Dear colleague,

A gate line fed at one end carries its charging current through its own resistance, so the capacitance read at its terminal depends on frequency. For total line resistance $R$, total capacitance $C$ and low angular frequency $\omega$, the input admittance is
\begin{equation}
Y=\frac{\omega^2RC^2}{3}+j\omega C\left[1-\frac{2(\omega RC)^2}{15}\right]+\dots
\label{eq:main}
\end{equation}
The equivalent series resistance is then $R/3$, and the capacitance read from $\operatorname{Im}Y/\omega$ is too small. Below I derive this, add the effect of separate fins, and follow both to their opposite limits.

\subsection*{Premises and dimensionless groups}

Signals vary as $e^{j\omega t}$. The gate crosses $N$ equal fins at equal pitch. Each fin loads the line with a lossless capacitance $C/N$ to ac ground, placed at the middle of its pitch. Each pitch of line has resistance $R/N$. Inductance is left out, the far end is open, and $R$ and $C$ do not depend on frequency.

The dimensions of $R$, $C$ and $\omega$ are ohm, second per ohm and inverse second. They form one independent dimensionless product, and the fin count is a second dimensionless number. Hence
\begin{equation}
Y=j\omega C\,F(x,N),\qquad x=\omega RC .
\label{eq:dim}
\end{equation}
I write $Y=G+j\omega C_p$, which defines the parallel conductance $G$ and the parallel capacitance $C_p$. Then $C_p/C=\operatorname{Re}F$ and $G/(\omega C)=-\operatorname{Im}F$.

\subsection*{Many fins: the continuous line}

Let $N\to\infty$ at fixed $R$ and $C$, and let $z$ run from 0 at the feed to 1 at the open end. The voltage $V$ and current $I$ obey
\begin{equation}
\frac{dV}{dz}=-RI,\qquad \frac{dI}{dz}=-j\omega C\,V,\qquad I(1)=0 .
\end{equation}
With $q^2=jx$ the solution is $V=V(0)\cosh[q(1-z)]/\cosh q$. Integrating the current equation over the line gives
\begin{equation}
F=\int_0^1\frac{V(z)}{V(0)}\,dz=\frac{\tanh q}{q}.
\label{eq:cont}
\end{equation}
So $C_p/C$ is the line average of the gate voltage in phase with the feed.

\emph{Small $x$.} The series $\tanh q/q=1-q^2/3+2q^4/15-\dots$, with $q^2=jx$ and $q^4=-x^2$, gives
\begin{equation}
F=1-\frac{jx}{3}-\frac{2x^2}{15}+O(x^3).
\end{equation}
Multiplication by $j\omega C$ yields (\ref{eq:main}).

The result depends on the circuit in which you express the data. The input impedance is
\begin{equation}
Z=\frac{q\coth q}{j\omega C}
=\frac{1}{j\omega C}\left(1+\frac{jx}{3}+\frac{x^2}{45}+\dots\right).
\end{equation}
Its real part tends to $R/3$. If the imaginary part is written as $-1/(\omega C_s)$, the series capacitance is $C_s=C(1-x^2/45+\dots)$. The fractional deficit of $C_s$ is one sixth of that of $C_p$, because $2/15=6/45$. A lumped resistor $R/3$ in series with $C$ would give $C_p=C(1-x^2/9+\dots)$, which accounts for five sixths of the parallel deficit. The last sixth comes from the distribution along the line.

\emph{Large $x$.} Put $y=\sqrt{2x}$, so that $q=(1+j)y/2$. Separating real and imaginary parts of (\ref{eq:cont}) gives
\begin{equation}
\frac{C_p}{C}=\frac{\sinh y+\sin y}{y(\cosh y+\cos y)},\qquad
\frac{G}{\omega C}=\frac{\sinh y-\sin y}{y(\cosh y+\cos y)} .
\label{eq:closed}
\end{equation}
Expanding numerator and denominator in $e^{-y}$ gives
\begin{align}
\frac{C_p}{C}&=\frac1y\left[1+2e^{-y}(\sin y-\cos y)+O(e^{-2y})\right],\\
\frac{G}{\omega C}&=\frac1y\left[1-2e^{-y}(\sin y+\cos y)+O(e^{-2y})\right].
\end{align}
The leading terms are equal, so the admittance has a phase of $45^\circ$. The corrections are exponentially small because the signal that returns from the open end has crossed the line twice.

\emph{Crossovers.} I define a crossover as the point where the leading small and large laws meet. For $C_p$, setting $1=1/\sqrt{2x}$ gives $x=1/2$. There the closed form (\ref{eq:closed}) still gives $C_p/C=$ 0.968. For $G$, setting $x/3=1/\sqrt{2x}$ gives $x=(9/2)^{1/3}=$ 1.65. In the series description the large-$x$ laws are $R_s=R/\sqrt{2x}$ and $C_s=C\sqrt{2/x}$. They meet $R/3$ and $C$ at $x=9/2$ and $x=2$.

\subsection*{A finite number of fins}

Let $V_n$ be the voltage at fin $n$. Current conservation there reads
\begin{equation}
V_{n-1}-2V_n+V_{n+1}=\frac{jx}{N^2}V_n .
\end{equation}
At the open end an auxiliary voltage $V_{N+1}=V_N$ expresses zero current. The solution is $V_n\propto\cosh[(N+\tfrac12-n)\theta]$ with
\begin{equation}
2\sinh\frac{\theta}{2}=\frac{q}{N}.
\label{eq:theta}
\end{equation}
At the feed, the same formula defines an auxiliary voltage $V_0$. The input current is $N(V_0-V_1)/R$. Since half a pitch of resistance precedes the first fin, the feed voltage is $(V_0+V_1)/2$. Their ratio, rearranged with (\ref{eq:theta}), is
\begin{equation}
F(x,N)=\frac{\tanh(N\theta)}{N\sinh\theta}.
\label{eq:ladder}
\end{equation}

\emph{Small $x$ at any $N$.} Squaring (\ref{eq:theta}) gives $\theta^2+\theta^4/12+\dots=jx/N^2$. Hence $\theta^2=jx/N^2+x^2/(12N^4)+\dots$, and inserting this into the expansion of (\ref{eq:ladder}) gives
\begin{equation}
F=1-jx\left(\frac13+\frac1{6N^2}\right)
-x^2\left(\frac2{15}+\frac1{12N^2}+\frac1{30N^4}\right)+O(x^3).
\label{eq:small}
\end{equation}
The low-frequency series resistance is therefore
\begin{equation}
R_s=\frac R3\left(1+\frac1{2N^2}\right).
\end{equation}
For large $N$ the correction falls as $N^{-2}$. At the other end, $N=1$, (\ref{eq:ladder}) reduces to $F=1/(1+jx/2)$: one capacitor behind half the line resistance. The relative correction to $R/3$ is then one half, its largest value for integer $N$. At small $x$ there is thus no fin count at which discreteness overtakes the continuous result.

\emph{Large $x$ with $x\ll N^2$.} Here $\tanh(N\theta)$ tends to one, and $N\sinh\theta=q\sqrt{1+q^2/(4N^2)}$. To first order in $x/N^2$,
\begin{equation}
\frac{C_p}{C}=\frac{1}{\sqrt{2x}}\left(1-\frac{x}{8N^2}\right),\qquad
\frac{G}{\omega C}=\frac{1}{\sqrt{2x}}\left(1+\frac{x}{8N^2}\right).
\label{eq:mid}
\end{equation}

\emph{Large $x$ with $x\gg N^2$.} The reactance of one fin is now small compared with the resistance of one pitch, so the current enters through the first half pitch and the first fin. For $N\ge2$ the second fin acts, to the order needed, as a short behind $R/N$. With $\eta=N^2/x$ the input impedance is
\begin{equation}
Z=\frac{R}{2N}\left(1-2j\eta+2\eta^2+\dots\right),
\end{equation}
and its inverse gives
\begin{equation}
G=\frac{2N}{R}\left(1-\frac{6N^4}{x^2}+\dots\right),\qquad
\frac{C_p}{C}=\frac{4N^3}{x^2}+\dots
\end{equation}
For $N\gg1$ these leading laws meet those of (\ref{eq:mid}) at $x=8N^2$ for $G$ and at $x=2^{5/3}N^2$ for $C_p$. Read at fixed $x\gg1$, the same conditions give the crossover fin counts $N=\sqrt{x/8}$ and $N=2^{-5/6}\sqrt x$. In summary, for $N\gg1$:
\begin{center}
\begin{tabular}{lll}
Regime & $C_p/C$ & $G/(\omega C)$\\ \hline
$x\ll1$ & $1-2x^2/15$ & $x/3$\\
$1\ll x\ll N^2$ & $1/\sqrt{2x}$ & $1/\sqrt{2x}$\\
$x\gg N^2$ & $4N^3/x^2$ & $2N/x$
\end{tabular}
\end{center}

Where does a line of separate fins pass from one regime to the next? The plot shows $C_p/C$ and $G/(\omega C)$ from (\ref{eq:ladder}) for $N=$ 50 fins, with the intermediate law $1/\sqrt{2x}$ and vertical lines at the two crossovers of $C_p$. Between these crossovers both curves join the common law, and beyond the second $C_p/C$ falls much more steeply than $G/(\omega C)$.

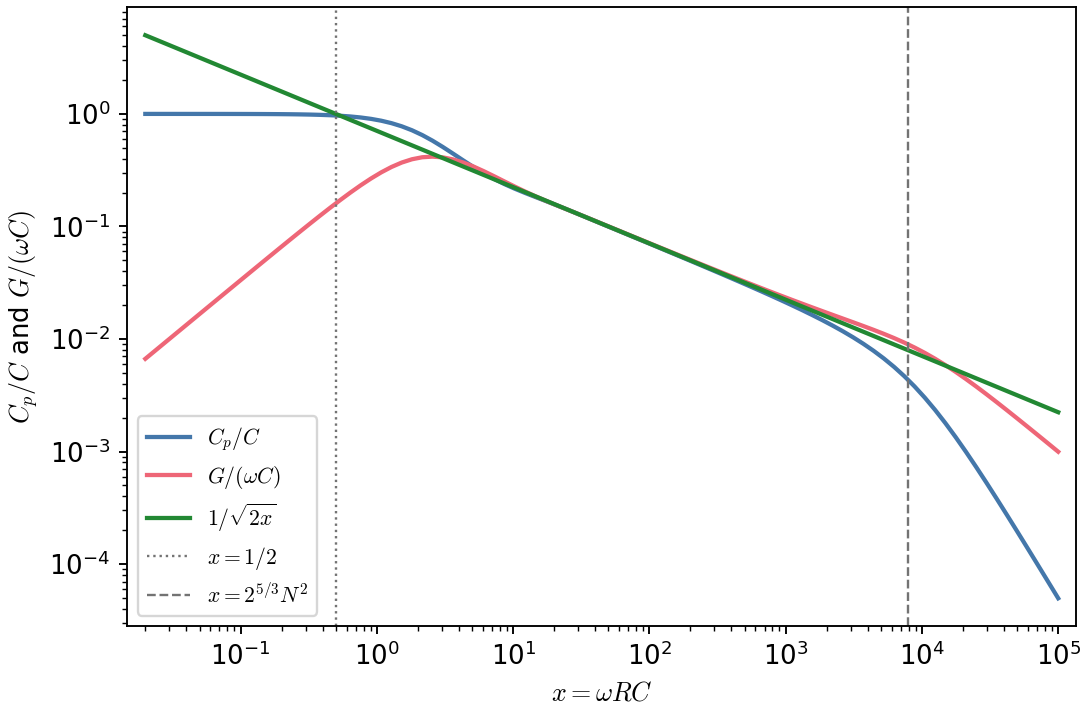

\subsection*{Scaling when fins are added}

Let the pitch be $p$, the metal resistivity $\rho$, its conducting cross-section $A$ and the capacitance per fin $c$. Then
\begin{equation}
R=\frac{\rho pN}{A},\qquad C=Nc,\qquad x=\frac{\omega\rho pc}{A}N^2 .
\label{eq:scale}
\end{equation}
At small $x$ the fractional deficit of $C_p$ grows as $\omega^2N^4$ and, at fixed $c$, as $(\rho/A)^2$. The conductance grows as $\omega^2N^3$, and the series resistance as $N$ for $N\gg1$.

At large $x$ with $x\ll N^2$, the count $N$ cancels from the leading term:
\begin{equation}
C_p=cN_*,\qquad N_*=\sqrt{\frac{A}{2\omega\rho pc}} .
\end{equation}
Further fins then leave this leading term unchanged. The same $N_*$ is the fin count at which $x=1/2$, so it marks the crossover of $C_p$ as well as the plateau.

Feeding both ends with the same voltage makes the midpoint current vanish by symmetry. The line splits into two parallel halves, each with $R/2$ and $C/2$, and $x$ becomes $x/4$. In the continuous limit the series resistance falls to $R/12$ and
\begin{equation}
C_p=C\left(1-\frac{x^2}{120}+\dots\right),
\end{equation}
so the leading deficit is divided by 16.

\subsection*{Numbers for your gate}

For the cobalt-filled gate across 50 fins at 10 GHz I use a model metal line. Its parameters are assumed: resistivity 200 $\Omega\,$nm, conducting width 10 nm and height 50 nm, fin pitch 30 nm, and capacitance 0.1 fF per fin. The results belong to this model and are not measured properties of cobalt.

Equation (\ref{eq:scale}) gives $R=$ 600 $\Omega$, $C=$ 5 fF and $x=$ 0.188. This lies below the crossover $x=1/2$. The low-frequency results are:
\begin{itemize}
\item The series resistance is 200 $\Omega$. The separate fins raise it above $R/3$ by 0.0200\%.
\item The leading parallel conductance is 1.97 × 10⁻⁵ $\Omega^{-1}$.
\item The parallel capacitance is low by 0.474\% from (\ref{eq:small}) and by 0.471\% from (\ref{eq:ladder}). The latter gives $C_p=$ 4.976 fF.
\item The series capacitance is low by 0.0790\% in the continuous limit.
\item With both ends fed, the parallel deficit is 0.0296\% in the continuous limit.
\end{itemize}

At fixed geometry, the crossover of $C_p$ lies at 26.5 GHz and that of $G$ at 87.6 GHz. At 10 GHz and fixed pitch, $N_*=$ 81.4, and the plateau of $C_p$ is 8.14 fF.

If you accept a parallel deficit of 1\%, the leading law requires $x\le\sqrt{15\delta/2}$, where $\delta$ is that deficit as a fraction. For the model line this allows frequencies up to 14.5 GHz with 50 fins, or $N$ up to 60 at 10 GHz.